## Surface energy of jellium at high density

**Conventions.** Hartree atomic units are used, with energies in hartree and lengths in bohr. A rigid positive background of number density $n_0$ fills $x<0$, and $x>0$ is vacuum. The electron density $n(x)$ tends to $n_0$ deep inside and to zero outside, and the system is neutral. With $b=(9\pi/4)^{1/3}$,

$$n_0=\frac{3}{4\pi r_s^3},\qquad k_F=\frac{b}{r_s},\qquad E_F=\frac{k_F^2}{2},\qquad k_{TF}^2=\frac{6\pi n_0}{E_F}=\frac{4k_F}{\pi}.$$

The surface energy $\sigma$ is the energy per unit area of one surface, relative to uniform bulk jellium with the same background. Cutting a block in two costs $2\sigma$ per unit area of cut. The function $\theta$ equals 1 for $x<0$ and 0 for $x>0$.

**Premises.** The energy functional contains the Thomas-Fermi kinetic energy, the electrostatic energy, the local (Dirac) exchange energy and the second-order gradient term of the kinetic energy. Correlation is left out. With $\phi$ the electrostatic potential,

$$\sigma[n]=\int dx\left[\tfrac{3}{10}(3\pi^2)^{2/3}\big(n^{5/3}-n_0^{5/3}\theta\big)+\frac{\phi'^2}{8\pi}-\tfrac34\Big(\tfrac3\pi\Big)^{1/3}\big(n^{4/3}-n_0^{4/3}\theta\big)+\frac{n'^2}{72\,n}\right].$$

The surface energy of the model is the lowest value of $\sigma[n]$ over neutral densities for which all these integrals converge.

### Problem 1. Separating the powers of $r_s$

Write $n=n_0f(\xi)$ with $\xi=k_{TF}x$. Show that $\sigma=\tfrac{9}{32}r_s^{-9/2}\,\big(e_0[f]+r_s\,e_1[f]\big)$, where $e_0$ and $e_1$ do not contain $r_s$.

**Solution.** The electron charge is $-1$, so Poisson's equation reads $\phi''=4\pi(n-n_0\theta)$. Define the scaled field $g=\phi'/(E_Fk_{TF})$. Since $4\pi n_0/E_F=\tfrac23k_{TF}^2$,

$$\frac{dg}{d\xi}=\tfrac23(f-\theta),\qquad g(\pm\infty)=0 .$$

The kinetic energy density is $\tfrac35n_0E_Ff^{5/3}$. The field energy density is $E_F^2k_{TF}^2g^2/8\pi=\tfrac34n_0E_Fg^2$. Because $dx=d\xi/k_{TF}$, both terms carry the prefactor $n_0E_F/k_{TF}$, and

$$e_0[f]=\int d\xi\left[\tfrac35\big(f^{5/3}-\theta\big)+\tfrac34g^2\right].$$

The prefactor is

$$\frac{n_0E_F}{k_{TF}}=\frac{3}{4\pi}\,\frac{b^2}{2}\sqrt{\frac{\pi}{4b}}\;r_s^{-9/2}=\frac{3b^{3/2}}{16\sqrt\pi}\,r_s^{-9/2}=\frac{9}{32}\,r_s^{-9/2},$$

where $b^{3/2}=3\sqrt\pi/2$ was used.

The exchange energy density is $-\tfrac{3}{4\pi}k_Fn_0f^{4/3}$. Relative to $n_0E_F$ its coefficient is $3/(2\pi k_F)=3r_s/(2\pi b)$. The gradient term has the relative coefficient $k_{TF}^2/(72E_F)=1/(9\pi k_F)=r_s/(9\pi b)$. Therefore

$$e_1[f]=\frac{1}{\pi b}\int d\xi\left[\tfrac32\big(\theta-f^{4/3}\big)+\frac{1}{9f}\Big(\frac{df}{d\xi}\Big)^2\right].$$

Exchange, of order $n_0k_F/k_{TF}$, and the gradient term, of order $n_0k_{TF}$, both scale as $r_s^{-7/2}$. A consistent correction to the Thomas-Fermi result contains both.

### Problem 2. The Thomas-Fermi profile

Find the density profile that makes $e_0$ stationary, and its value at the background edge.

**Solution.** The Thomas-Fermi condition is that $\tfrac12(3\pi^2n)^{2/3}-\phi$ is constant. Take $\phi(\infty)=0$. Since the density also vanishes there, the constant is zero. With $u=\phi/E_F$ this gives $f=u^{3/2}$ and $g=u'$, where primes on $u$ denote $d/d\xi$. Poisson's equation becomes

$$u''=\tfrac23\big(u^{3/2}-\theta\big),\qquad u(-\infty)=1,\quad u(\infty)=0 .$$

Multiply by $u'$ and integrate from the far end of each region, where $u'=0$:

$$u'^2=\tfrac{8}{15}u^{5/2}\quad(\xi>0),\qquad u'^2=\tfrac{8}{15}u^{5/2}-\tfrac43u+\tfrac45\quad(\xi<0).$$

No sheet of charge lies at the edge, so $u$ and $u'$ are continuous there. Equating the two expressions gives

$$u(0)=\tfrac35 .$$

Outside, $u'=-\sqrt{8/15}\,u^{5/4}$ integrates to

$$u(\xi)=\left[\Big(\tfrac53\Big)^{1/4}+\tfrac14\sqrt{\tfrac{8}{15}}\,\xi\right]^{-4}.$$

Inside, put $w=\sqrt u$, the local Fermi wavevector in units of $k_F$. The right side then factorises:

$$u'=-(1-w)\,q(w),\qquad q(w)=\sqrt{\tfrac{4}{15}\big(2w^3+4w^2+6w+3\big)} .$$

Thus $u$ falls monotonically from 1 to 0, and $0\le f\le1$ everywhere.

### Problem 3. The sign without an integration

Show that the profile of Problem 2 minimises $e_0$, and deduce that its Thomas-Fermi surface energy is negative.

**Solution.** Let $f_0=u^{3/2}$ be the profile and $f=f_0+\delta f$ another neutral density, with scaled field $u'+\delta g$. Then $\delta g'=\tfrac23\delta f$ and $\delta g(\pm\infty)=0$. The function $\tfrac35f^{5/3}$ is convex and has slope $f_0^{2/3}=u$ at $f_0$, so it lies above its tangent. Hence

$$e_0[f]-e_0[f_0]\ \ge\ \int d\xi\left[u\,\delta f+\tfrac32u'\,\delta g+\tfrac34\,\delta g^2\right].$$

Integration by parts gives $\tfrac32\int u'\delta g\,d\xi=-\int u\,\delta f\,d\xi$, because the boundary term $u\,\delta g$ vanishes at both ends. The first two terms cancel, leaving

$$e_0[f]-e_0[f_0]\ge\tfrac34\int\delta g^2\,d\xi\ge0 .$$

So $f_0$ is the minimiser. Now choose $f=\theta$, the density that copies the background. It has no field and no kinetic energy change, so $e_0[\theta]=0$, and here $\delta g=-u'$. The inequality becomes

$$e_0[f_0]\le-\tfrac34\int u'^2\,d\xi<0 .$$

The electrons lower their kinetic energy by spreading into the vacuum, and this gain exceeds the cost of the dipole layer.

### Problem 4. The Thomas-Fermi coefficient

Express $e_0[f_0]$ through $G=\int u'^2d\xi$ and evaluate the surface energy.

**Solution.** Let $S=\int(u^{5/2}-\theta)\,d\xi$ and $D=\int_{-\infty}^0(1-u)\,d\xi$. Two relations connect $S$, $D$ and $G$.

First, multiply the equation for $u$ by $u$ and integrate over all $\xi$. The left side gives $-G$, and the right side gives $\tfrac23(S+D)$. Hence

$$S+D=-\tfrac32G .$$

Second, solve the first integrals of Problem 2 for $u^{5/2}$. Outside, $u^{5/2}=\tfrac{15}{8}u'^2$. Inside, $u^{5/2}-1=\tfrac{15}{8}u'^2-\tfrac52(1-u)$. Integration gives

$$S=\tfrac{15}{8}G-\tfrac52D .$$

Elimination of $S$ yields $D=\tfrac94G$ and $S=-\tfrac{15}{4}G$. Therefore

$$e_0[f_0]=\tfrac35S+\tfrac34G=-\tfrac94G+\tfrac34G=-\tfrac32G .$$

The kinetic energy gain is three times the field energy. To find $G$, change the integration variable from $\xi$ to $u$ outside and to $w$ inside, where $du=2w\,dw$:

$$G=\tfrac49\sqrt{\tfrac{8}{15}}\Big(\tfrac35\Big)^{9/4}+\int_{\sqrt{3/5}}^{1}2w(1-w)\,q(w)\,dw .$$

The result is $G=$ 0.1810, so $e_0[f_0]=$ −0.2714. With the prefactor of Problem 1,

$$\sigma_{TF}=-A\,r_s^{-9/2},\qquad A=\tfrac{27}{64}\,G,$$

and $A=$ 0.0763 hartree/bohr$^2$.

### Problem 5. Exchange and gradient terms

Show that both parts of $e_1$ are positive for the Thomas-Fermi profile, and evaluate them.

**Solution.** For $0\le f\le1$ one has $f^{4/3}\le f$. Neutrality then gives

$$X\equiv\int\big(\theta-f_0^{4/3}\big)d\xi\ \ge\ \int(\theta-f_0)\,d\xi=0 .$$

The inequality is strict, since $f_0$ takes values between 0 and 1. The gradient integrand is a square divided by a density, so its integral is positive too.

Insert $f_0=u^{3/2}$. Then $f_0^{4/3}=u^2$ and $f_0'^2/f_0=\tfrac94u^{-1/2}u'^2$. With $J=\int u^{-1/2}u'^2d\xi$,

$$e_1[f_0]=\frac{1}{\pi b}\left(\tfrac32X+\tfrac14J\right).$$

The same changes of variable as in Problem 4 give

$$X=\int_{\sqrt{3/5}}^{1}\frac{2w(1+w)(1+w^2)}{q(w)}\,dw-\tfrac47\sqrt{\tfrac{15}{8}}\Big(\tfrac35\Big)^{7/4},$$

$$J=\int_{\sqrt{3/5}}^{1}2(1-w)\,q(w)\,dw+\tfrac47\sqrt{\tfrac{8}{15}}\Big(\tfrac35\Big)^{7/4}.$$

Their values are $X=$ 0.4123 and $J=$ 0.2624. The functional evaluated at the Thomas-Fermi density is therefore

$$\sigma[n_{TF}]=-A\,r_s^{-9/2}+B\,r_s^{-7/2},\qquad B=\tfrac{9}{32}\,e_1[f_0],$$

with $B=$ 0.0319 hartree/bohr$^2$. Exchange contributes 0.0289 and the gradient term 0.00306 to this coefficient.

### Problem 6. The high-density limit

Prove that the minimum of the full functional is negative at small $r_s$, and find its leading behaviour.

**Solution.** Let $m(r_s)$ be the lowest value of $e_0[f]+r_se_1[f]$, so that $\sigma=\tfrac{9}{32}r_s^{-9/2}m(r_s)$. The Thomas-Fermi density is an admissible trial density, which gives an upper bound:

$$m(r_s)\le e_0[f_0]+r_s\,e_1[f_0].$$

The right side is negative for $r_s<r^*$, where

$$r^*=\frac{A}{B}$$

and $r^*=$ 2.39. Below this value the surface energy of the functional is negative.

For a lower bound, assume that $m$ is finite at some $r_s=\rho>0$. For $0<r_s<\rho$ and any admissible $f$,

$$e_0+r_se_1=\Big(1-\frac{r_s}{\rho}\Big)e_0+\frac{r_s}{\rho}\,(e_0+\rho\,e_1)\ \ge\ \Big(1-\frac{r_s}{\rho}\Big)e_0[f_0]+\frac{r_s}{\rho}\,m(\rho).$$

Both bounds tend to $e_0[f_0]$ as $r_s\to0$. Hence

$$\lim_{r_s\to0}r_s^{9/2}\,\sigma=-A .$$

The positive terms grow as $r_s^{-7/2}$ and the negative one as $r_s^{-9/2}$, so the negative term wins at high density. With the background held rigid, such a jellium block lowers its energy by being cut.

### Problem 7. Jellium at the density of Mg

Jellium representing Mg has the given density parameter $r_s=$ 2.66. Evaluate $\sigma[n_{TF}]$ there, locate this density relative to the zero and the maximum of the curve, and find the compression that guarantees a negative surface energy.

**Solution.** Multiplication by hartree/bohr$^2$ expressed in J/m$^2$ gives the following contributions.

| Contribution | Value (J/m$^2$) |
|---|---|
| Thomas-Fermi, $-A\,r_s^{-9/2}$ | −1.46 |
| Exchange, part of $B\,r_s^{-7/2}$ | 1.46 |
| Gradient, part of $B\,r_s^{-7/2}$ | 0.155 |
| Sum, $\sigma[n_{TF}]$ | 0.163 |

The Thomas-Fermi term alone is negative, but the two corrections outweigh it and the sum is positive. This sum is an upper bound to the minimum of the functional. Being positive, it does not fix the sign of that minimum at this density.

The maximum of the curve follows from

$$\frac{d}{dr_s}\left(-A\,r_s^{-9/2}+B\,r_s^{-7/2}\right)=\tfrac92A\,r_s^{-11/2}-\tfrac72B\,r_s^{-9/2}=0,$$

which gives

$$r_{\max}=\tfrac97\,r^* .$$

Its value is 3.08. The density of Mg thus lies between the zero at 2.39 and the maximum. At this density $\sigma[n_{TF}]$ is 0.75 of its maximum value.

The surface energy climbs steeply from negative values through zero at $r^*$, passes the density of Mg while still rising, and falls off slowly beyond its maximum at $r_{\max}$. Plotted is $\sigma[n_{TF}]$ against $r_s$, with the scaled Thomas-Fermi profile $f_0$ the same at every density.

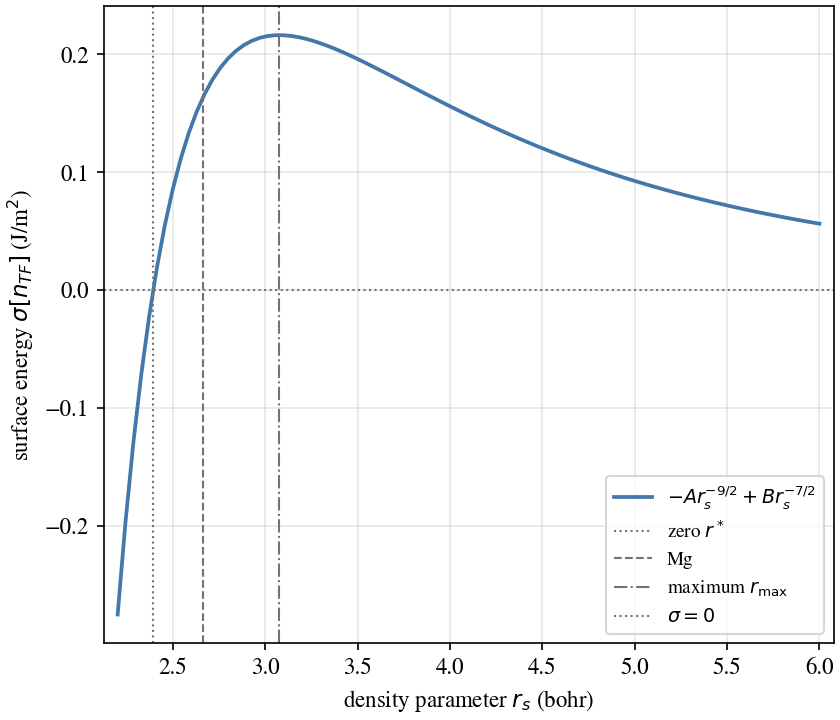

The upper bound becomes negative once $r_s<r^*$. Since $n_0\propto r_s^{-3}$, this requires the density to rise by more than the factor

$$\left(\frac{r_s}{r^*}\right)^3,$$

which equals 1.37. Beyond this compression the surface energy of the model is negative, and as $r_s\to0$ it approaches $-A\,r_s^{-9/2}$.